**On "Γ_p and Γ_{N−p} have the same spectrum": fix the normalisation first.** Let $\Psi(1,\dots,N)$ be a normalised, antisymmetric pure state with $1\le p<N$. Each variable holds position and spin, and integrals include the spin sum. Write $x=(1,\dots,p)$, $y=(p+1,\dots,N)$ and $C=\binom Np$. The $q$-particle reduced density matrix keeps the first $q$ variables $z$ and integrates over the others, $t$:
$$\Gamma_q(z,z')=\binom Nq\int\Psi(z,t)\,\Psi^*(z',t)\,dt .$$
Its trace is $\binom Nq$. Since $\binom Np=\binom N{N-p}$, the two traces agree, as equal spectra require. With the other normalisation, $N!/(N-q)!$, the traces for $N=3$ are 3 at $q=1$ and 6 at $q=2$, and the two spectra differ by a factor 2.

**The claim.** There are orthonormal sets $f_k(x)$ and $g_k(y)$ and numbers $c_1\ge c_2\ge\dots>0$ with
$$\Psi(x,y)=\sum_k c_k f_k(x)g_k(y),\qquad \sum_k c_k^2=1 .$$
The nonzero eigenvalues of $\Gamma_p$ and of $\Gamma_{N-p}$, with multiplicity, are $\lambda_k=C\,c_k^2$ (Carlson–Keller duality). Among all sums $\Phi=\sum_{j\le r}a_j(x)b_j(y)$ of $r$ square-integrable products, the smallest squared error is
$$\min_\Phi\|\Psi-\Phi\|^2=1-\sum_{k\le r}c_k^2 .$$
If an expansion has complex coefficients, their phases can be moved into $g_k$, and $c_k^2$ then stands for $|c_k|^2$. Where the expansion has fewer than $r$ terms, the missing $c_k$ are set to zero.

## First derivation: the density kernel and a projection

**On "keep the last N−p variables instead".** The definition of $\Gamma_{N-p}$ keeps the first $N-p$ variables, but the expansion puts $g_k$ on the last ones. Moving one block past the other multiplies $\Psi$ by $(-1)^{p(N-p)}$. The factor $\Psi^*$ gains the same sign, so the product is unchanged and
$$\Gamma_{N-p}(y,y')=C\int\Psi(x,y)\Psi^*(x,y')\,dx .$$

**On "the expansion exists".** Put $\rho(x,x')=\int\Psi(x,y)\Psi^*(x',y)\,dy=\Gamma_p(x,x')/C$. This kernel defines a positive operator of trace one, hence a compact one. The spectral theorem gives orthonormal $f_k$ with $\rho f_k=w_kf_k$ and $w_1\ge w_2\ge\dots>0$. Set $c_k=\sqrt{w_k}$ and
$$g_k(y)=\frac1{c_k}\int f_k^*(x)\Psi(x,y)\,dx .$$
These partners are orthonormal without further adjustment:
$$\int g_j^*g_k\,dy=\frac1{c_jc_k}\iint f_k^*(x)\rho(x,x')f_j(x')\,dx\,dx'=\frac{w_j\delta_{jk}}{c_jc_k}=\delta_{jk}.$$

**On "expand in the f_k": nothing is lost.** The $f_k$ need not be complete. Let $f_0$ be a unit function with $\rho f_0=0$. Then
$$\int\Big|\int f_0^*(x)\Psi(x,y)\,dx\Big|^2dy=\langle f_0|\rho|f_0\rangle=0,$$
so $\Psi$ has no component along $f_0$. Completing the $f_k$ by such functions gives $\Psi=\sum_kc_kf_kg_k$, convergent in norm.

**On "hence the same eigenvalues".** Insert the expansion in both kernels. Orthonormality of the integrated factor leaves
$$\Gamma_p=C\sum_kc_k^2f_k(x)f_k^*(x'),\qquad \Gamma_{N-p}=C\sum_kc_k^2g_k(y)g_k^*(y').$$
Both are spectral decompositions, which proves the duality. Also $f_k=\rho f_k/w_k$ inherits antisymmetry in $x$ from $\Psi$, and $g_k$ inherits it in $y$ from its definition.

**On "truncation is optimal".** Take any $\Phi=\sum_{j\le r}a_jb_j$. Let $P$ project the $x$ variables onto the span of the $a_j$, whose dimension is at most $r$. Then $P\Phi=\Phi$, and Pythagoras gives
$$\|\Psi-\Phi\|^2=\|P\Psi-\Phi\|^2+\|(1-P)\Psi\|^2\ge1-\|P\Psi\|^2 .$$
Orthonormality of the $g_k$ turns the last norm into a weighted sum:
$$\|P\Psi\|^2=\sum_kw_kt_k,\qquad t_k=\langle f_k|P|f_k\rangle,\quad 0\le t_k\le1,\quad\sum_kt_k\le r .$$
It remains to bound this sum. Since the $w_k$ descend,
$$\sum_{k\le r}w_k-\sum_kw_kt_k=\sum_{k\le r}w_k(1-t_k)-\sum_{k>r}w_kt_k\ge w_r\Big(r-\sum_kt_k\Big)\ge0 .$$
Hence the squared error is at least $1-\sum_{k\le r}c_k^2$. The truncated expansion $\Phi_r=\sum_{k\le r}c_kf_kg_k$ attains this bound, because the omitted terms are orthogonal and their squared norms add to it.

## Second derivation: overlaps in second quantisation

**On "read the state as a matrix".** Take a finite orthonormal set of spin orbitals that supports $\Psi$. For an ordered index set $I=\{i_1<\dots<i_p\}$ put $A_I^\dagger=a_{i_1}^\dagger\cdots a_{i_p}^\dagger$. Let $D_I(x)$ be the normalised determinant that represents $A_I^\dagger|0\rangle$. Use sets $J$ of $N-p$ indices likewise, and define
$$B_{IJ}=\langle0|A_JA_I|\Psi\rangle .$$
Laplace expansion of an $N$-particle determinant along its first $p$ variables has the prefactor $\sqrt{p!(N-p)!/N!}=C^{-1/2}$. Its signs are those that arise on reordering the creation operators. Therefore
$$\Psi(x,y)=C^{-1/2}\sum_{IJ}B_{IJ}D_I(x)D_J(y),\qquad\sum_{IJ}|B_{IJ}|^2=C .$$

**On "insert a complete set".** After $p$ annihilations the state has $N-p$ particles, so the states $A_J^\dagger|0\rangle$ resolve the identity there:
$$(\Gamma_p)_{II'}=\langle\Psi|A_{I'}^\dagger A_I|\Psi\rangle=\sum_JB_{IJ}B_{I'J}^*=(BB^\dagger)_{II'} .$$
For the complementary matrix, $A_IA_J=(-1)^{p(N-p)}A_JA_I$. The sign enters twice and cancels, which leaves
$$(\Gamma_{N-p})_{JJ'}=\sum_IB_{IJ}B_{IJ'}^*=(B^\dagger B)_{J'J}.$$
The matrix is thus the transpose of $B^\dagger B$. The transposition puts a complex conjugate on the eigenvectors and leaves the eigenvalues alone.

**On "choose the best pair of factors".** This step builds the expansion without diagonalising a density matrix. Let $\sigma_1$ be the maximum of $|u^\dagger Bv|$ over unit vectors $u,v$. It exists because the unit spheres are compact. The quantity $u^\dagger Bv$ is the overlap of $\Psi$ with $F^\dagger G^\dagger|0\rangle$, where $F^\dagger=\sum_Iu_IA_I^\dagger$ and $G^\dagger=\sum_Jv_J^*A_J^\dagger$. Choose phases so that $u_1^\dagger Bv_1=\sigma_1$. Then
$$\sigma_1=u_1^\dagger Bv_1\le\|Bv_1\|\le\sigma_1 .$$
Equality in the Cauchy–Schwarz inequality forces $Bv_1=\sigma_1u_1$. The same argument for $B^\dagger$ gives $B^\dagger u_1=\sigma_1v_1$.

**On "and repeat".** Subtract the pair: $B_1=B-\sigma_1u_1v_1^\dagger$. The two relations give $B_1v_1=0$ and $u_1^\dagger B_1=0$. If $B_1\ne0$, maximise again to get $\sigma_2,u_2,v_2$. From $u_2=B_1v_2/\sigma_2$ follows $u_2\perp u_1$, and from $v_2=B_1^\dagger u_2/\sigma_2$ follows $v_2\perp v_1$. Hence $u_2^\dagger B_1v_2=u_2^\dagger Bv_2$, so $\sigma_2\le\sigma_1$. Each further step adds one orthogonal direction on either side, and a finite matrix is exhausted after finitely many steps:
$$B=\sum_k\sigma_ku_kv_k^\dagger .$$
Consequently $BB^\dagger=\sum_k\sigma_k^2u_ku_k^\dagger$ and $B^\dagger B=\sum_k\sigma_k^2v_kv_k^\dagger$. The shared nonzero eigenvalues are $\sigma_k^2$. With $f_k=\sum_Iu_{k,I}D_I$, $g_k=\sum_Jv_{k,J}^*D_J$ and $c_k=\sigma_k/\sqrt C$ this is the claimed expansion, and $\sigma_k^2=Cc_k^2$.

**On "approximate by a matrix of rank r".** A competing $\Phi$ may contain factors outside the orbital set or without antisymmetry. Project its $x$ factors onto the span of the $D_I$ and its $y$ factors onto the span of the $D_J$. This keeps $\Psi$, keeps the number of products at $r$ or fewer, and cannot increase the distance. So it suffices to take $\Phi=C^{-1/2}\sum_{IJ}X_{IJ}D_ID_J$ with $\operatorname{rank}X\le r$, for which $\|\Psi-\Phi\|^2=\sum_{IJ}|B_{IJ}-X_{IJ}|^2/C$.

**On "no other matrix does better": count dimensions.** Let $Y=B-X$. The successive maximisation applied to $Y$ gives values $\tau_1\ge\tau_2\ge\dots$, continued by zeros. Let $Y_{j-1}$ be the sum of its first $j-1$ terms. By construction $\|(Y-Y_{j-1})w\|\le\tau_j$ for every unit vector $w$. The matrix $X+Y_{j-1}$ has rank at most $r+j-1$. If $\sigma_{r+j}>0$, it therefore annihilates some unit vector $w$ in the span of $v_1,\dots,v_{r+j}$. For this vector
$$\tau_j\ge\|(Y-Y_{j-1})w\|=\|Bw\|\ge\sigma_{r+j} .$$
If $\sigma_{r+j}=0$, the bound $\tau_j\ge\sigma_{r+j}$ is immediate. Squaring and summing over $j$ gives
$$\|\Psi-\Phi\|^2=\frac1C\sum_j\tau_j^2\ge\frac1C\sum_{k>r}\sigma_k^2=1-\sum_{k\le r}c_k^2,$$
with equality for $X=\sum_{k\le r}\sigma_ku_kv_k^\dagger$.

## What each route assumes

**First route.** It takes a square-integrable $\Psi$ and the spectral theorem for compact self-adjoint operators. It needs no orbital basis, and the number of terms may be infinite.

**Second route.** It takes a finite set of spin orbitals that supports $\Psi$, the anticommutation rules and compactness of finite-dimensional unit spheres. It does not use the spectral theorem.

**Both routes.** They use a normalised pure state. Antisymmetry identifies the kernel of the last $N-p$ variables with $\Gamma_{N-p}$. Neither route uses a Hamiltonian.

**On "for a pure state": the words carry weight.** Mix the three-particle determinants with occupied sets $\{1,2,3\}$ and $\{1,2,4\}$ in equal parts. The nonzero eigenvalues of $\Gamma_1$ are $1,1,\tfrac12,\tfrac12$. Those of $\Gamma_2$ are $1,\tfrac12,\tfrac12,\tfrac12,\tfrac12$, from the pairs 12, 13, 23, 14 and 24. The duality does not hold for this mixture.

## Natural orbitals against natural geminals

**A model with three electrons.** A model defect in a semiconductor binds three electrons in orthonormal spatial orbitals $a,b,c$. A bar marks spin down, no bar spin up, and square brackets denote normalised determinants. The assumed state is
$$\Psi=\sqrt{W_1}\,[a\bar ab]+\sqrt{W_2}\,[b\bar bc]+\sqrt{W_3}\,[c\bar ca],$$
with assumed weights $W_1=$ 0.9, $W_2=$ 0.07 and $W_3=$ 0.03. For $p=1$ the $f_k$ are natural orbitals and the $g_k$ are natural geminals, the eigenfunctions of $\Gamma_2$. Expanding each determinant by
$$[pqs]=\frac1{\sqrt3}\big(p(1)[qs]+q(1)[sp]+s(1)[pq]\big)$$
and collecting the factors of each orbital gives the table. The last column is the squared error after the terms up to that row.

| $k$ | Orbital | Geminal, before normalisation | $\lambda_k$ | Error |
|---|---|---|---|---|
| 1 | $b$ | $\sqrt{W_1}[a\bar a]+\sqrt{W_2}[\bar bc]$ | 0.970 | 0.677 |
| 2 | $a$ | $\sqrt{W_1}[\bar ab]+\sqrt{W_3}[c\bar c]$ | 0.930 | 0.367 |
| 3 | $\bar a$ | $[ba]$ | 0.900 | 0.0667 |
| 4 | $c$ | $\sqrt{W_2}[b\bar b]+\sqrt{W_3}[\bar ca]$ | 0.100 | 0.0333 |
| 5 | $\bar b$ | $[cb]$ | 0.0700 | 0.0100 |
| 6 | $\bar c$ | $[ac]$ | 0.0300 | 0 |

The nine pair determinants are distinct, so the geminals are orthogonal. One eigenvalue belongs to both members of a row: $\lambda_1=W_1+W_2$ is the occupation of $b$ and also that of a geminal made of two determinants.

**On "one term dominates": the Pauli principle forbids it.** For $p=1$, $\lambda_k=\langle a_k^\dagger a_k\rangle\le1$, so $c_k^2\le1/N$. The error after $r\le N$ terms is at least $1-r/N$. A single determinant reaches this bound, since its $N$ occupied orbitals have $\lambda_k=1$. For three electrons one product thus leaves a squared error of at least $2/3$, however weak the correlation.

$W_2+W_3$, the weight outside the first determinant, is varied from 0 to 1/2 in the plot of the smallest squared error after $r$ products, with $W_2/W_3$ held at 2.33. As this weight vanishes, the errors for one and two products fall only to their bounds 2/3 and 1/3, while the error for three products goes to zero.

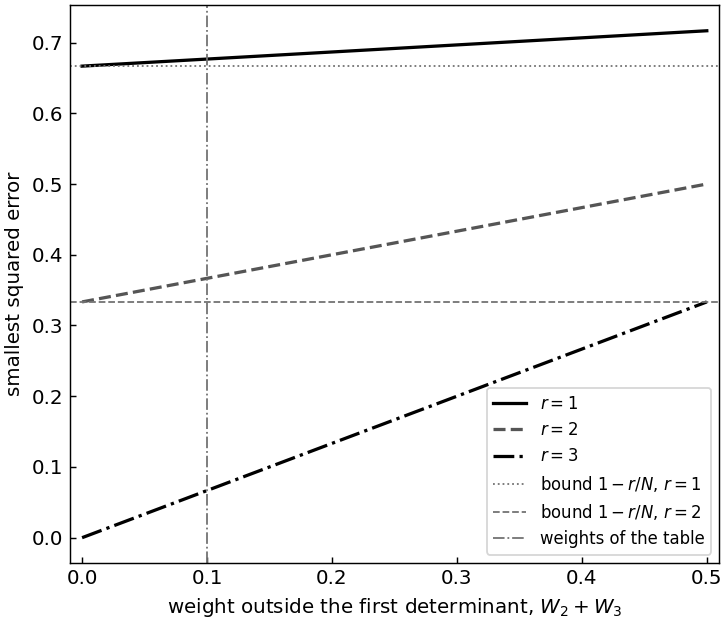

**On "the best approximation": it need not be normalised.** Let $S_r=\sum_{k\le r}c_k^2$. The optimal $\Phi_r$ has norm $\sqrt{S_r}$. Scaling it to norm one changes the squared error to $2-2\sqrt{S_r}$, which exceeds $1-S_r$ by $(1-\sqrt{S_r})^2$. In the model at $r=3$ the error rises from 0.06667 to 0.06782.

**On "antisymmetrise afterwards".** For $p=1$, let $P_r(i)$ project electron $i$ onto the first $r$ natural orbitals. Then $\Phi_r=P_r(1)\Psi$. A permutation carries $P_r(1)$ to $P_r(i)$ and multiplies $\Psi$ by its sign, so the antisymmetriser $\mathcal A$ gives
$$\mathcal A\Phi_r=\frac1N\sum_iP_r(i)\Psi=\frac{\hat N_r}N\Psi,$$
where $\hat N_r$ counts the electrons in these orbitals. The squared error becomes $\langle(1-\hat N_r/N)^2\rangle$. In the model at $r=3$ the three determinants hold 3, 1 and 1 such electrons, so the error is $\tfrac49(W_2+W_3)=$ 0.04444. This lies below the value 0.06667 for three products without contradiction: the antisymmetrised function $\hat N_3\Psi/3$ still contains all six orbitals on electron 1, so it is not a sum of three products.